## The problem

**Lecturer:** A gate oxide fills $x<0$. A TiN layer, metal 1, fills $0<x<t$, and thick Al, metal 2, fills $x>t$. Your task is the effective work function $\Phi_{\rm eff}$ at $t=$ 0.4 nm. Let $W(x)$ be the local vacuum level minus the common Fermi level. Then $W=\Phi_i$ where metal $i$ is neutral, and $\Phi_{\rm eff}=W(0)$ at zero oxide field.

**Student:** What do I know about the two metals?

**Lecturer:** This table. The Al work function is a compiled value for the (100) face (Richard Tran 2019). The other entries are assumed parameters of a model stack.

| Quantity | TiN layer | Al |
|---|---|---|
| work function $\Phi_i$ (eV) | 4.7, assumed | 4.31, compiled |
| density of states $g_i$ at the Fermi level, both spins ($\mathrm{eV^{-1}\,cm^{-3}}$) | 2 × 10²², assumed | 2.4 × 10²², assumed |
| relative background permittivity $\varepsilon_i$ | 8, assumed | 1, assumed |

The background permittivity leaves out the response of the electrons counted by $g_i$. With $q>0$ the elementary charge, the screening length is

$$L_i=\sqrt{\frac{\varepsilon_i\varepsilon_0}{q^2 g_i}} .$$

You also get two readings, made up for this problem, on a thicker stack with $t_a=$ 3 nm of TiN. Before heating, $\Phi_{\rm eff}$ equals $\Phi_1$ within a resolution of 5 meV. After heating and return to the same temperature, it lies $s=$ 150 meV below $\Phi_1$. The contribution of oxide charge has been removed from both.

## A wrong attempt

**Lecturer:** Write your attempt on the board under the heading "wrong". Its answer is false, and we'll look for the line that makes it so.

**Student:** Under protest. Here are my four lines.

**W1 (wrong attempt).** Linear screening gives

$$\Phi_{\rm eff}=\Phi_1+\frac{\Phi_2-\Phi_1}{\cosh(t/L_1)+r\sinh(t/L_1)},\qquad r=\frac{\varepsilon_1L_2}{\varepsilon_2L_1}.$$

**W2 (wrong attempt).** The heated stack shows a shift toward Al, so that shift is screening, and W1 holds for it with $L_1$ unknown.

**W3 (wrong attempt).** I take $L_2=$ 0.0480 nm from the table and set $u=t_a/L_1$. The reading then requires

$$\cosh u+\frac{\varepsilon_1L_2}{\varepsilon_2t_a}\,u\sinh u=\frac{\Phi_1-\Phi_2}{s}.$$

The root is $u=$ 1.44, hence $L_1=$ 2.08 nm and $r=$ 0.184.

**W4 (wrong attempt).** At $t=$ 0.4 nm, W1 with these values gives a lowering of 370 meV and $\Phi_{\rm eff}=$ 4.330 eV.

My formula reproduces the heated reading. What more do you want?

**Lecturer:** A test that it could have failed. The left side of your equation in W3 equals 1 at $u=0$ and rises without bound as $u$ grows, because $\cosh u$ and $u\sinh u$ both rise. So every lowering between zero and $\Phi_1-\Phi_2$ yields one value of $L_1$. Your agreement with one reading follows from solving for one unknown, whatever caused the reading.

## The symptom

**Student:** Then show me something that disagrees.

**Lecturer:** How did you get $L_2$?

**Student:** From $g_2$ and $\varepsilon_2$, with the formula for the screening length.

**Lecturer:** Use the same formula for the TiN layer.

**Student:** It gives $L_1=$ 0.149 nm. My fit said 2.08 nm.

**Lecturer:** That is the symptom. One quantity has two values in one calculation, and they differ by a factor of 14.0. Turn the formula around to see what your fit says about the metal:

$$g_1=\frac{\varepsilon_1\varepsilon_0}{q^2L_1^2}.$$

With the listed $\varepsilon_1$, your fitted length requires 1.02 × 10²⁰ $\mathrm{eV^{-1}\,cm^{-3}}$. The table has 2 × 10²². You have replaced the layer by one with a density of states smaller by a factor of 196.

**Student:** The table's value is assumed. Perhaps the assumption is at fault and my fit has corrected it.

**Lecturer:** Then try your fitted layer on the other reading. What does W1 predict for the thicker stack before heating?

**Student:** The thickness, the work functions and the lengths are the same, so it predicts the same lowering, 150 meV. The reading allows at most 5 meV.

**Lecturer:** So your fit contradicts the unheated reading as well, and this second contradiction doesn't use the assumed $g_1$. W1 gives one number for one set of inputs. Two different readings at the same thickness and temperature require that something in the stack changed during heating.

## The faulty line

**Student:** Which line do I strike out? W1 looked suspicious to me from the start.

**Lecturer:** W1 survives, and we'll derive it in a moment. W3 and W4 are correct algebra on a false premise. The faulty line is W2. It passes from "the shift points toward Al" to "the shift is screening by an unchanged TiN layer". The direction of a shift doesn't identify its cause.

**Student:** What should W2 say?

**Lecturer:** "The length $L_1$ follows from $\varepsilon_1$ and $g_1$. Whatever part of the reading exceeds the screening shift computed with that length belongs to a change in the stack."

## The mended derivation

**Student:** Derive W1, then. I don't want to trust a formula because it sits on the board.

**Lecturer:** We need five premises.

1. Both metals share one Fermi level.
2. Each $g_i$ is constant over the energies involved, so the charge is linear in $W-\Phi_i$.
3. Each metal is a continuum with constant $\varepsilon_i$.
4. The boundary between the metals carries no dipole and no sheet charge besides the screening charge, so $W$ and $\varepsilon\,dW/dx$ are continuous there.
5. The oxide field is zero, and the oxide boundary adds no dipole or sheet charge.

Start with the charge. Where $W$ lies below $\Phi_i$, is the metal richer or poorer in electrons?

**Student:** The Fermi level is then closer to the vacuum level than in the neutral metal. More states are filled, so it's richer.

**Lecturer:** Yes. The excess electron density is $g_i(\Phi_i-W)$, and the charge density is

$$\rho=q\,g_i\,(W-\Phi_i).$$

An electron has potential energy $-q\varphi$ in the electrostatic potential $\varphi$, so $W''=-q\varphi''$. Poisson's equation, $\varphi''=-\rho/(\varepsilon_i\varepsilon_0)$, then gives

$$W''=\frac{q\rho}{\varepsilon_i\varepsilon_0}=\frac{W-\Phi_i}{L_i^2}.$$

**Student:** In the TiN layer the general solution has a $\cosh$ and a $\sinh$. Zero oxide field means $W'(0)=0$, which removes the $\sinh$. In the Al, $W$ must return to $\Phi_2$ far away, which removes the growing exponential:

$$W=\Phi_1+A\cosh\frac{x}{L_1}\quad(0<x<t),\qquad W=\Phi_2+B\,e^{-(x-t)/L_2}\quad(x>t).$$

**Lecturer:** Now join them at $x=t$.

**Student:** Continuity of $W$ and of $\varepsilon W'$ gives

$$\Phi_1+A\cosh\frac{t}{L_1}=\Phi_2+B,\qquad \frac{\varepsilon_1A}{L_1}\sinh\frac{t}{L_1}=-\frac{\varepsilon_2B}{L_2}.$$

The second condition is $B=-rA\sinh(t/L_1)$, with $r=\varepsilon_1L_2/(\varepsilon_2L_1)$. I put that into the first:

$$A=\frac{\Phi_2-\Phi_1}{\cosh(t/L_1)+r\sinh(t/L_1)}.$$

And $\Phi_{\rm eff}=W(0)=\Phi_1+A$. That's W1.

**Lecturer:** Check its limits.

**Student:** At $t=0$ the denominator is 1 and $\Phi_{\rm eff}=\Phi_2$: the oxide faces Al. For $r=1$ the denominator is $e^{t/L_1}$, so the shift is $(\Phi_2-\Phi_1)e^{-t/L_1}$. For any other positive $r$ and $t\gg L_1$, both hyperbolic functions approach $e^{t/L_1}/2$, and

$$\Phi_{\rm eff}-\Phi_1\to\frac{2(\Phi_2-\Phi_1)}{1+r}\,e^{-t/L_1}.$$

So the mismatch changes the prefactor, and $L_1$ sets the decay.

**Lecturer:** Now give the numbers for the thin layer, with $L_1$ from the table.

**Student:** $t/L_1=$ 2.69 and $r=$ 2.58. The denominator is 26.3. The lowering is 14.8 meV, and $\Phi_{\rm eff}=$ 4.685 eV.

**Lecturer:** Test it by counting charge. With no field in the oxide and none deep in the Al, Gauss's law demands that the two metals together be neutral.

**Student:** The excess of electrons in the TiN layer, per area, is

$$\int_0^t g_1(\Phi_1-W)\,dx=-g_1AL_1\sinh\frac{t}{L_1},$$

which is 3.23 × 10¹³ $\mathrm{cm^{-2}}$. The deficit in the Al is $g_2BL_2$. They agree if $r=g_1L_1/(g_2L_2)$, and that follows from $\varepsilon_i=q^2g_iL_i^2/\varepsilon_0$.

## The student pushes back

**Student:** I still don't like giving up screening for the thicker stack. You assumed the Al parameters too. Couldn't another $r$ rescue my explanation?

**Lecturer:** Let $r$ be anything from zero upward. Since $\sinh(t/L_1)$ is positive, the denominator is at least $\cosh(t/L_1)$, so

$$|\Phi_{\rm eff}-\Phi_1|\le\frac{|\Phi_2-\Phi_1|}{\cosh(t/L_1)}.$$

What does your heated reading then demand of $L_1$?

**Student:** It demands $\cosh(t_a/L_1)\le(\Phi_1-\Phi_2)/s$, therefore

$$L_1\ge\frac{t_a}{\operatorname{arcosh}[(\Phi_1-\Phi_2)/s]}.$$

That's at least 1.86 nm, against 0.149 nm from the table.

**Lecturer:** And $L_1^2$ is proportional to $\varepsilon_1/g_1$. With these work functions, that ratio would have to be at least 157 times the model's value, whatever the Al parameters are.

**Student:** Suppose heating consumed part of the TiN. A thinner layer screens less.

**Lecturer:** Compute how thin it would have to be. Write $y=e^{t/L_1}$ and $Q=(\Phi_1-\Phi_2)/s$. The condition $\cosh(t/L_1)+r\sinh(t/L_1)=Q$ becomes

$$(1+r)y^2-2Qy+(1-r)=0.$$

At $y=1$ the left side is $2-2Q$, which is negative for $Q>1$. One root therefore lies above 1, and a positive thickness needs that one:

$$t=L_1\ln\frac{Q+\sqrt{Q^2+r^2-1}}{1+r}.$$

**Student:** I get 0.0798 nm. Of the original 3 nm, a fraction of 0.0266 would remain.

**Lecturer:** So that proposal is itself a change of the stack, and a large one. For the layer at its original thickness, what does W1 give with the tabulated inputs?

**Student:** A lowering of 3.76 × 10⁻¹⁰ eV, which is below the resolution. That agrees with the unheated reading.

**Lecturer:** And it leaves the heated reading to be explained by something else. Could a changed $\Phi_2$ do it?

**Student:** No. $\Phi_2$ enters through the same factor, one over the denominator, and at this thickness that factor is 9.63 × 10⁻¹⁰. A change of $\Phi_2$ by 1 eV would move $\Phi_{\rm eff}$ by that many eV.

**Lecturer:** What about $\Phi_1$?

**Student:** It enters with the weight one minus that factor. If heating turned the layer into another uniform metal with the same $L_1$ and $r$, its work function would have to be 4.550 eV.

**Lecturer:** At fixed $t$, $L_1$ and $r$, a material change can enter the model as a new $\Phi_1$, or as a dipole at the oxide boundary, which premise 5 had set to zero. Three candidates are Al that diffused to the oxide side, oxygen gained or lost there, and a changed ratio of Ti to N. Your two readings show that a change is needed. They don't select among the three.

## The size of the error

**Student:** Then let me put the damage side by side. "Wrong" uses the length fitted in W3, and "mended" uses the length from the table.

| TiN thickness (nm) | Wrong lowering (meV) | Mended lowering (meV) |
|---|---|---|
| 0.2 | 381 | 58.5 |
| 0.4 | 370 | 14.8 |
| 0.8 | 340 | 1.00 |
| 3.0 | 150 | 3.76 × 10⁻⁷ |

**Lecturer:** State the error for the layer you were asked about.

**Student:** At $t=$ 0.4 nm my wrong answer was 4.330 eV, and the mended one is 4.685 eV. I was too low by 355 meV, and I overstated the lowering by a factor of 25.0. The cause is W2, where I let a reading from a changed stack define the screening length of an unchanged one.

How does the lowering fall with TiN thickness for each of the two screening lengths? I plot W1 with my fitted $L_1=$ 2.08 nm and with the table's $L_1=$ 0.149 nm, keeping the work functions, the permittivities and $L_2$ fixed at their tabulated or derived values. Both curves start at $\Phi_1-\Phi_2=$ 390 meV, but the mended one has nearly vanished by 0.8 nm, while the wrong one declines slowly and passes through the heated reading to which I fitted it.

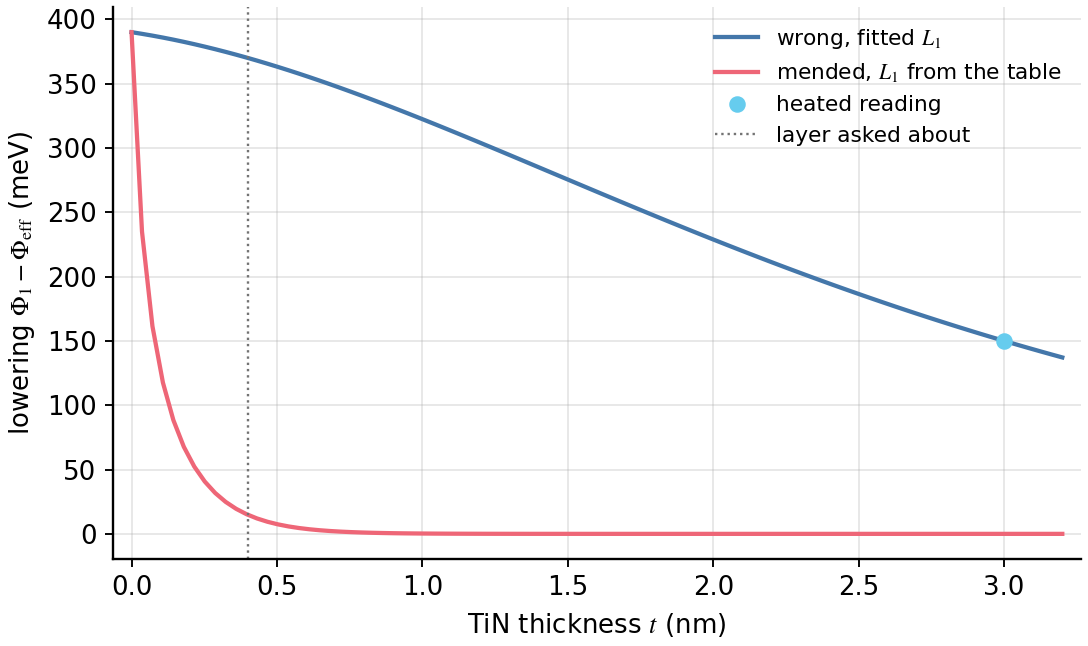

